## Does a longer off-time make pulse-plated Co-Cu richer in copper?

I pulse-plate Co-Cu from a bath with dilute copper and short off-times. Copper keeps arriving while the current is off, and it replaces cobalt already in the deposit. So I expected that a longer off-time would raise the copper content. But if I raise the on-current to keep the average current fixed, my bookkeeping says the composition doesn't change. Is that right, and is there a tiny model that shows why?

---

## Answer

Your bookkeeping is right. The longer off-time brings in more copper per cycle, but at fixed average current the cycle also deposits more metal, in the same proportion.

**Premises and conventions.** Cathodic current density and flux toward the cathode are positive, and $x$ is the atomic fraction of Cu in the net deposit.

- Both metals are divalent, so $n=2$.
- Copper arrives at a steady limiting flux $N_A$ throughout the cycle, and every arriving ion is deposited.
- All external charge reduces Cu or Co.
- With the current off, the sole reaction is $\mathrm{Cu^{2+}+Co\to Cu+Co^{2+}}$, and the cobalt deposited in the same cycle is accessible to it.

### The smallest model: a patch and a clock

Take a patch of cathode that receives one copper ion per clock tick. A cycle has one on-tick, in which the circuit delivers $p$ electron pairs, followed by $m$ off-ticks.

1. **On-tick.** One pair reduces the copper ion and the other $p-1$ pairs reduce cobalt. The patch gains 1 Cu and $p-1$ Co.
2. **Each off-tick.** No external electrons arrive, so the copper ion takes its pair from a cobalt atom. The patch gains 1 Cu and loses 1 Co.

After the full cycle,

$$
n_{\rm Cu}=1+m,\qquad n_{\rm Co}=p-1-m,\qquad n_{\rm Cu}+n_{\rm Co}=p .
$$

Displacement swaps atoms one for one, so the total is set by the external charge. Hence

$$
x=\frac{1+m}{p}.
$$

Now fix the average current at $q$ pairs per tick, which means $p=q(1+m)$. Then $x=1/q$, and $m$ has dropped out. For $q=2$:

| Off-ticks $m$ | Pairs $p$ | Cu, Co after on-tick | Cu, Co after cycle | $x$ |
|---|---|---|---|---|
| 0 | 2 | 1, 1 | 1, 1 | 1/2 |
| 1 | 4 | 1, 3 | 2, 2 | 1/2 |
| 3 | 8 | 1, 7 | 4, 4 | 1/2 |

The fourth column is where your intuition and the result meet: more off-ticks do convert more cobalt, but they start from a layer that is poorer in copper.

### The general statement

For an on-current density $i_{\rm on}$, the net amounts per area and cycle are

$$
\Gamma_{\rm Cu}=N_A(t_{\rm on}+t_{\rm off}),
$$

$$
\Gamma_{\rm Co}=\left(\frac{i_{\rm on}}{nF}-N_A\right)t_{\rm on}-N_At_{\rm off}.
$$

Their sum is $i_{\rm on}t_{\rm on}/(nF)$, so

$$
\boxed{x=\frac{nFN_A}{i_{\rm avg}}},\qquad
i_{\rm avg}=\frac{i_{\rm on}t_{\rm on}}{t_{\rm on}+t_{\rm off}} .
$$

To compare this with the patch, let its area be $a$, the tick $\tau$, the elementary charge $e$ and Avogadro's constant $\mathcal N$. Then $N_A=1/(\mathcal N a\tau)$ and $i_{\rm avg}=2eq/(a\tau)$. With $F=\mathcal N e$, the boxed formula gives $x=1/q$, exactly the patch result.

The cobalt left from the current cycle is smallest at the end of the off-time. It covers the displacement if $\Gamma_{\rm Co}\ge0$, that is, if

$$
i_{\rm avg}\ge nFN_A .
$$

At equality the net deposit is pure copper. In the patch, the same condition reads $q\ge1$.

### With plating units

Take an assumed copper flux of 10⁻⁸ mol cm⁻² s⁻¹, an average current density of 10 mA cm⁻² and an on-time of 20 ms. The copper-limited current density is $nFN_A=$ 1.93 mA cm⁻², below the average, so the cobalt supply suffices. Two off-times give:

| $t_{\rm off}$ (ms) | $i_{\rm on}$ (mA cm⁻²) | $x$ at end of on-time | Net Cu per cycle (mol cm⁻²) | Net Co per cycle (mol cm⁻²) | Final $x$ |
|---|---|---|---|---|---|
| 20 | 20 | 0.0965 | 4.00 × 10⁻¹⁰ | 1.67 × 10⁻⁹ | 0.193 |
| 60 | 40 | 0.0482 | 8.00 × 10⁻¹⁰ | 3.35 × 10⁻⁹ | 0.193 |

The third column refers to the layer added in that on-time, before displacement. The two layers start with different compositions and finish with the same one.

So, under these premises, changing the off-time changes the composition if you hold $i_{\rm on}$ and $t_{\rm on}$ fixed, because $i_{\rm avg}$ then changes. If you hold $i_{\rm avg}$ fixed, it doesn't.

How does the copper content respond to a longer off-time in each case? The plot shows $x$ against $t_{\rm off}$ for the same copper flux and an on-time of 20 ms, with either $i_{\rm avg}$ held at 10 mA cm⁻² or $i_{\rm on}$ held at 20 mA cm⁻². At fixed $i_{\rm on}$ the final $x$ rises in a straight line, while at fixed $i_{\rm avg}$ it stays level even though the layer present at the end of the on-time gets poorer in copper.

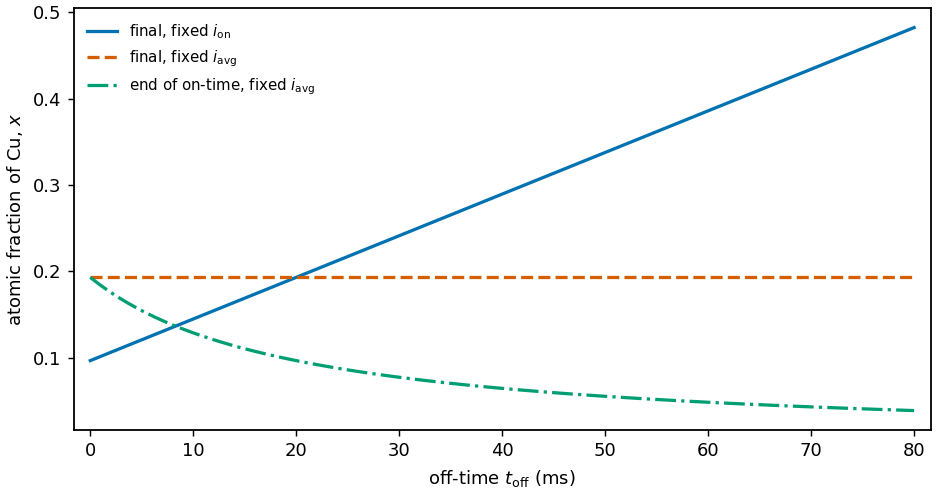

